Can one effective temperature describe the Ising chain after a quench to the critical field?

Question

I have a periodic transverse-field Ising chain of L spins,

H(h) = −Σ_j (X_j X_(j+1) + h Z_j),   (1)

with Pauli matrices X_j, Y_j, Z_j. I prepare the ground state at h₀ = 0, switch the field suddenly to the critical value h = 1, and let the isolated chain evolve. Energy is conserved, so my plan is to find the temperature at which the canonical ensemble has the same energy, and to take the entropy density and the late-time correlations from that ensemble. Does this work? If not, what replaces it, and how far off is the single temperature?

Answer

It does not work. The chain conserves the occupation of each of its fermion modes, and no single temperature reproduces all of these occupations. The calculation you propose, carried out in section 2, is therefore wrong. The ensemble that gives the late-time correlations has one Lagrange multiplier for each mode, and for your quench its entropy per spin is 2 ln 2 − 1.

1. Conventions and modes

Energies are in units of the Ising coupling, ħ = k_B = 1, logarithms are natural, and both fields are non-negative. L is even and at least 4, and the limit L → ∞ is taken before the limit of long times. Quantum averages are written ⟨…⟩. Averages over wave number are written

av[F] = (1/π) ∫₀^π F(k) dk,

which is the large-L limit of (2/L) Σ_(k>0) F(k).

The parity P = Π_j Z_j commutes with H(h). At h₀ = 0 the ground level is twofold degenerate, and I take its member with P = +1,

|ψ₀⟩ = (|→→…→⟩ + |←←…←⟩)/√2,

where the arrows denote the eigenstates of X_j and |←⟩ = Z|→⟩.

Define Jordan–Wigner fermions by c_j = (Π_(l<j) Z_l)(X_j + iY_j)/2, and put A_j = c†_j + c_j and B_j = c†_j − c_j. Multiplying out the Pauli matrices gives

B_j A_j = −Z_j,
B_j A_(j+1) = X_j X_(j+1),
B_j A_(j+2) = X_j Z_(j+1) X_(j+2),
B_(j+1) A_j = Y_j Y_(j+1).   (2)

With M_r = Σ_j B_j A_(j+r), the Hamiltonian is H = −M_1 + h M_0. For P = +1 the fermions are antiperiodic, so in c_j = L^(−1/2) Σ_k exp(ikj) c_k the wave numbers are k = ±π/L, ±3π/L, …, ±(L − 1)π/L. All ensembles below are taken on the Fock space of these L modes.

For each k > 0 introduce

τz = 1 − c†_k c_k − c†_(−k) c_(−k),
τy = i(c†_k c†_(−k) − c_(−k) c_k),
τx = c†_k c†_(−k) + c_(−k) c_k.

These act as Pauli matrices on the empty and the doubly occupied state of the pair (k, −k), and they annihilate the singly occupied states. The Fourier transform of M_r is

M_r = 2 Σ_(k>0) [sin(kr) τy − cos(kr) τz].   (3)

Each pair is thus a pseudospin in a field of its own:

H = −Σ_(k>0) ε_k (cos θ_k τz + sin θ_k τy),   (4)

where ε_k = 2e_k and

e_k(h) = √(1 + h² − 2h cos k),
cos θ_k = (h − cos k)/e_k,   sin θ_k = (sin k)/e_k.

The Bogoliubov fermions γ_k = cos(θ_k/2) c_k − i sin(θ_k/2) c†_(−k), with θ_(−k) = −θ_k, have number operators N_k = γ†_k γ_k that satisfy

1 − N_k − N_(−k) = cos θ_k τz + sin θ_k τy.

Summing over both signs of k, we obtain

H = Σ_k ε_k (N_k − 1/2).   (5)

Consider an ensemble diagonal in the N_k, with means n_k = n_(−k), and write f_k = 1 − 2n_k. Each pseudospin then has a mean of length f_k along the axis of its field. By (3), the correlator g_r = ⟨B_j A_(j+r)⟩ equals −av[f_k cos(kr + θ_k)].

At h = 1 put x = sin(k/2) for 0 < k < π. Then e_k = 2x, ε_k = 4x and θ_k = (π − k)/2, so the energy per spin u and the correlators are

u = −2 av[x f_k],   g_r = av[f_k sin((r − 1/2)k)].   (6)

2. The wrong attempt

The argument of this section is wrong, and so is its conclusion (W3).

Suppose that at late times the chain is described by the state of largest entropy compatible with its energy,

ρ_T = exp(−βH)/Tr exp(−βH).   (W1)

By (5), each mode has the Fermi occupation n_k^T = 1/(exp(βε_k) + 1), so that f_k = tanh(2βx).

In the initial state ⟨X_j X_(j+1)⟩ = 1 and ⟨Z_j⟩ = 0. The conserved energy per spin after the quench is therefore u = −1, and (6) turns energy matching into

av[x tanh(2βx)] = 1/2.   (W2)

The left side rises monotonically from 0 at β = 0 to av[x] = 2/π as β → ∞, so there is one root. Numerically it is β = 0.7316.

The canonical entropy per spin is (1/L) ln Tr exp(−βH) + βu, which here becomes

s_T = av[ln(2 cosh(2βx))] − β.

By (2) and (6), the correlation of neighbouring Y components is g_(−1) = −g_2. The attempt ends with

T = 1/β = 1.367,
s_T = 0.3976,
⟨Y_j Y_(j+1)⟩ = −0.0585.   (W3, wrong)

3. The symptom

The transverse magnetisation and the bond correlation cannot expose the mistake. Equations (2) and (6) give

⟨Z_j⟩ = −g_0 = av[x f_k] = −u/2,
⟨X_j X_(j+1)⟩ = g_1 = av[x f_k] = −u/2.

At h = 1, any set of occupations with the right energy thus yields 1/2 for both.

The operator that exposes it is

Q = Σ_j (X_j Z_(j+1) X_(j+2) − Y_j Y_(j+1)) = M_2 − M_(−1).

Insert (3) and use sin 2k + sin k = 2 sin(3k/2) cos(k/2) and cos k − cos 2k = 2 sin(3k/2) sin(k/2). At h = 1 we have cos θ_k = sin(k/2) and sin θ_k = cos(k/2), so

Q = 4 Σ_(k>0) sin(3k/2) (1 − N_k − N_(−k)).   (7)

Hence Q commutes with H(1), and its mean keeps its initial value. Each term of Q flips one or two spins in the X basis, which takes both components of |ψ₀⟩ to states orthogonal to |ψ₀⟩. It follows that

⟨Q⟩ = 0 at all times.

The fitted ensemble gives instead

⟨Q⟩/L = 2 av[tanh(2βx) sin(3k/2)] = 0.117.

The attempt has changed the value of a conserved quantity, by an amount proportional to the length of the chain.

Choosing another temperature does not repair this. Write sin(3k/2) = x(3 − 4x²) and R(x) = tanh(2βx)/x. Since av[x²] = 1/2 and av[x⁴] = 3/8, the average of x²(3 − 4x²) is zero, and a constant may be subtracted from R without changing the result:

⟨Q⟩/L = 2 av[(R(x) − R(√3/2)) x² (3 − 4x²)].

For β > 0 the function R decreases strictly, because tanh is concave for positive argument. The factors R(x) − R(√3/2) and 3 − 4x² then change sign together at x = √3/2, and the average is positive. It is odd in β, so it is negative for β < 0. The remaining choice β = 0 gives ⟨Q⟩ = 0 but also u = 0 in place of −1. No canonical ensemble has both the right energy and the right Q.

4. The faulty line

The faulty line is (W1). It maximises the entropy subject to normalisation and energy alone, whereas by (5) every N_k commutes with H and keeps its initial mean. The maximisation has been allowed to range over occupations that the chain cannot reach.

Any occupation 0 < n_k < 1 can be written as 1/(exp(λ_k) + 1) with

λ_k = ln[(1 − n_k)/n_k].

Line (W1) imposes λ_k = βε_k = 2βe_k. It therefore reproduces the conserved occupations if and only if λ_k is proportional to e_k. Equation (W2) fixes one weighted average of the n_k and does not test that proportionality.

5. The mended derivation

The conserved occupations. Take a quench from the even-parity ground state at any h₀ to a field h ≠ h₀. By (4), each pseudospin starts along the direction θ_k(h₀), which makes the angle

D_k = θ_k(h₀) − θ_k(h)

with its new axis. The scalar product of the two unit vectors is [(h − cos k)(h₀ − cos k) + sin²k]/(e_k(h) e_k(h₀)), that is,

cos D_k = [1 + h h₀ − (h + h₀) cos k]/(e_k(h) e_k(h₀)).   (8)

This projection is the mean of 1 − N_k − N_(−k). The initial state contains no singly occupied pair, so n_k = n_(−k), and

n_k = (1 − cos D_k)/2.   (9)

Since sin D_k = (h − h₀) sin k/(e_k(h) e_k(h₀)) is nonzero for 0 < k < π, each n_k lies strictly between 0 and 1.

Maximum entropy. With one multiplier for each constraint ⟨N_k⟩ = n_k, the candidate for the maximum is the generalised Gibbs ensemble

ρ_G = exp(−Σ_k λ_k N_k)/Ξ,   Ξ = Π_k (1 + exp(−λ_k)).   (10)

It is a product over modes and has ⟨N_k⟩ = 1/(exp(λ_k) + 1). The constraints therefore fix

λ_k = ln[(1 − n_k)/n_k] = ln[(1 + cos D_k)/(1 − cos D_k)].   (11)

To prove that this is the maximum, let ρ be any density matrix with the same n_k, and let S(ρ) = −Tr ρ ln ρ. Klein's inequality states that Tr ρ(ln ρ − ln ρ_G) ≥ 0, with equality just for ρ = ρ_G. Because ln ρ_G is linear in the N_k,

S(ρ) ≤ −Tr ρ ln ρ_G = Σ_k λ_k n_k + ln Ξ = S(ρ_G).

The entropy of a product state is the sum of the entropies of its factors, so the entropy per spin is the k average of the binary entropy:

s_G = av[−n_k ln n_k − (1 − n_k) ln(1 − n_k)].   (12)

Your quench. For h₀ = 0 we have e_k(0) = 1 and θ_k(0) = π − k. With h = 1 this gives D_k = (π − k)/2 and

cos D_k = x,   n_k = (1 − x)/2,   λ_k = 2 artanh x.   (13)

Thus f_k = x. Equation (6) gives u = −2 av[x²] = −1, and (7) gives ⟨Q⟩/L = 2 av[x²(3 − 4x²)] = 0. Both conserved quantities now have their initial values.

The ratio that (W1) took to be constant is

λ_k/ε_k = (artanh x)/(2x) = (1 + x²/3 + x⁴/5 + …)/2.

It increases strictly with x. The temperature of a single mode, T_k = ε_k/λ_k, accordingly falls from 2 as k → 0 to 0 as k → π.

For the entropy put v = D_k/2, which runs uniformly over the interval from 0 to π/4. Then n_k = sin²v and 1 − n_k = cos²v. The substitution v → π/2 − v joins the cosine term of (12) to the sine term:

s_G = −(8/π) ∫₀^(π/2) sin²v ln(sin v) dv.

Insert sin²v = (1 − cos 2v)/2 and the Fourier series ln(sin v) = −ln 2 − Σ_(m≥1) cos(2mv)/m. By orthogonality the constant term and the m = 1 term remain, and the integral is π/8 − (π/4) ln 2. Hence

s_G = 2 ln 2 − 1 = 0.3863.   (14)

This is the entropy per spin of the ensemble ρ_G. The state of the whole chain remains pure under the unitary evolution.

Relaxation to this ensemble. Under (4), each pseudospin precesses about its axis at the angular frequency 2ε_k. Its component along the axis stays at cos D_k, while its perpendicular component in the plane of τz and τy is sin D_k cos(2ε_k t). Equation (3) then gives

g_r(t) = av[−cos D_k cos(kr + θ_k) + sin D_k cos(2ε_k t) sin(kr + θ_k)].

The first term is the value in ρ_G. For your quench the two terms become

g_r(t) = av[sin(k/2) sin((r − 1/2)k)] + av[cos(k/2) cos((r − 1/2)k) cos(8tx)].

Convert the products of half-angle functions into sums and use Bessel's integral, av[cos(mk) cos(z sin(k/2))] = J_(2m)(z) for integer m. With δ the Kronecker symbol, the result is

g_r(t) = [δ_(r,1) − δ_(r,0)]/2 + [J_(2r)(8t) + J_(2r−2)(8t)]/2.   (15)

The Bessel functions tend to zero as t → ∞. The late-time values are therefore g_1 = 1/2, g_0 = −1/2 and g_r = 0 for all other r. In particular,

⟨Y_j Y_(j+1)⟩ = [J_2(8t) + J_4(8t)]/2 → 0,

which agrees with ρ_G and contradicts (W3).

The remaining two-point functions, ⟨A_j A_l⟩ and ⟨B_j B_l⟩ with j ≠ l, involve the means of τx and of N_k − N_(−k). Both means vanish in ρ_G and in ρ_T. In the evolving state the second is zero, and the first is proportional to sin D_k sin(2ε_k t). Its contribution to a k average tends to zero by the Riemann–Lebesgue lemma, since ε_k = 4 sin(k/2) is smooth and strictly increasing on 0 < k < π.

The evolving state and both ensembles are Gaussian in the fermions, so Wick's theorem reduces their correlations to these two-point functions. Every parity-even operator on a fixed finite block of spins therefore relaxes to its mean in ρ_G.

6. The size of the error

Occupations. The conserved values (13) compare with the fitted Fermi values as follows, the first and last rows being limits.

k | conserved n_k | fitted n_k^T (wrong) | mode temperature T_k
0 | 1/2 | 1/2 | 2
π/4 | 0.3087 | 0.2460 | 1.898
π/2 | 0.1464 | 0.1121 | 1.605
3π/4 | 0.0381 | 0.0628 | 1.144
π | 0 | 0.0509 | 0

Because T_k decreases strictly, it crosses the fitted T = 1.367 once, at k = 0.640π. The fit puts too few fermions into the modes below this wave number and too many into those above it, in such a way that the two energy errors cancel.

The wave number k runs from 0 to π in the plot, which compares the conserved occupations (13) for the quench from h₀ = 0 to h = 1 with the Fermi occupations of the same energy, at T = 1.367. Both curves start at 1/2, and the fitted one lies below the conserved one until they cross at k = 0.640π. As k → π the conserved occupation falls to zero, while the fitted one levels off at 0.0509.

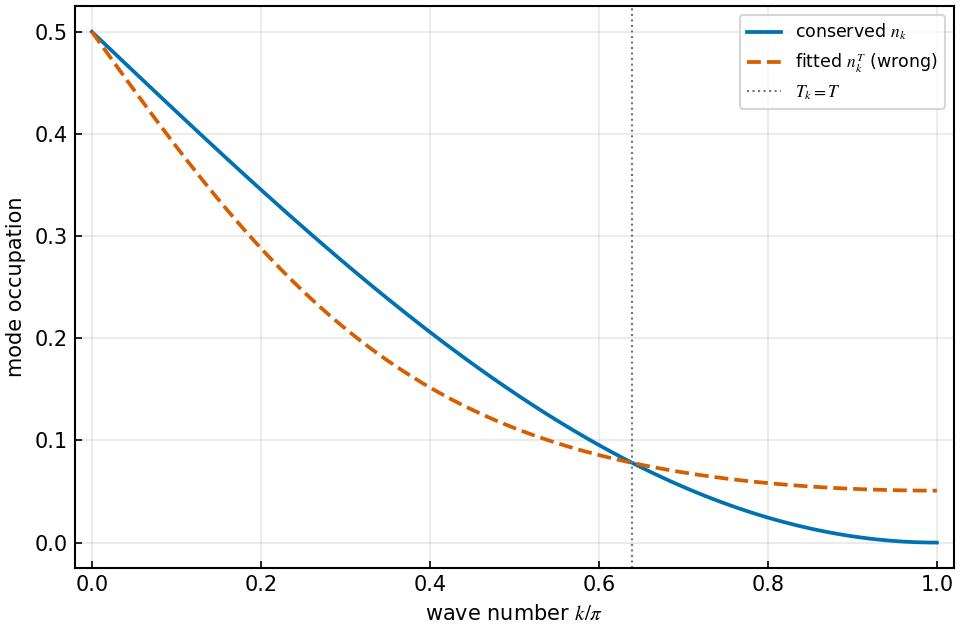

Entropy. The sign of the entropy error follows from the identity

−n_k ln n_k^T − (1 − n_k) ln(1 − n_k^T) = βε_k n_k + ln(1 + exp(−βε_k)).

Energy matching means av[ε_k n_k] = av[ε_k n_k^T]. The average of the right side is therefore unchanged when n_k is replaced by n_k^T, and it equals s_T. Subtracting (12) gives

s_T − s_G = av[n_k ln(n_k/n_k^T) + (1 − n_k) ln((1 − n_k)/(1 − n_k^T))].   (16)

The integrand is a relative entropy, positive wherever n_k ≠ n_k^T, so the single temperature overestimates the entropy. Here

s_T − s_G = 0.0113 per spin,

which is 2.9 % of the correct value. The slope of the binary entropy at n_k^T is βε_k, so the term of s_G − s_T linear in the occupation errors is β av[ε_k (n_k − n_k^T)] = 0. The entropy error thus begins at second order in the occupation errors, whereas by (6) the errors of the g_r are linear in them.

Spin correlations. By (2), the correlation C_r = ⟨X_j X_(j+r)⟩ is the mean of the product B_j A_(j+1) B_(j+1) A_(j+2) … B_(j+r−1) A_(j+r). With no contractions between two A's or two B's, Wick's theorem gives the r × r determinant

C_r = det[g_(1+m−l)],   l, m = 1, …, r.   (17)

In ρ_G this matrix has 1/2 on the diagonal, −1/2 directly below it and zeros elsewhere. It is triangular, so

C_r = 2^(−r).   (18)

For the fitted ensemble, (17) is evaluated with the g_r from (6) and f_k = tanh(2βx). The two sets of predictions are:

quantity | single temperature (wrong) | generalised Gibbs ensemble
energy per spin | −1 | −1
⟨Z_j⟩ | 1/2 | 1/2
C_1 | 1/2 | 1/2
entropy per spin | 0.3976 | 0.3863
⟨Q⟩/L | 0.117 | 0
⟨Y_j Y_(j+1)⟩ | −0.0585 | 0
C_2 | 0.279 | 0.250
C_4 | 0.0877 | 0.0625
C_8 | 0.00867 | 0.00391

The first three rows agree because the energy fixes them. The single temperature overestimates the entropy by 2.9 %, predicts a Y correlation where the late-time value is zero, and overestimates the X correlation by a factor of 1.12 at a distance of two sites, 1.40 at four sites and 2.22 at eight sites.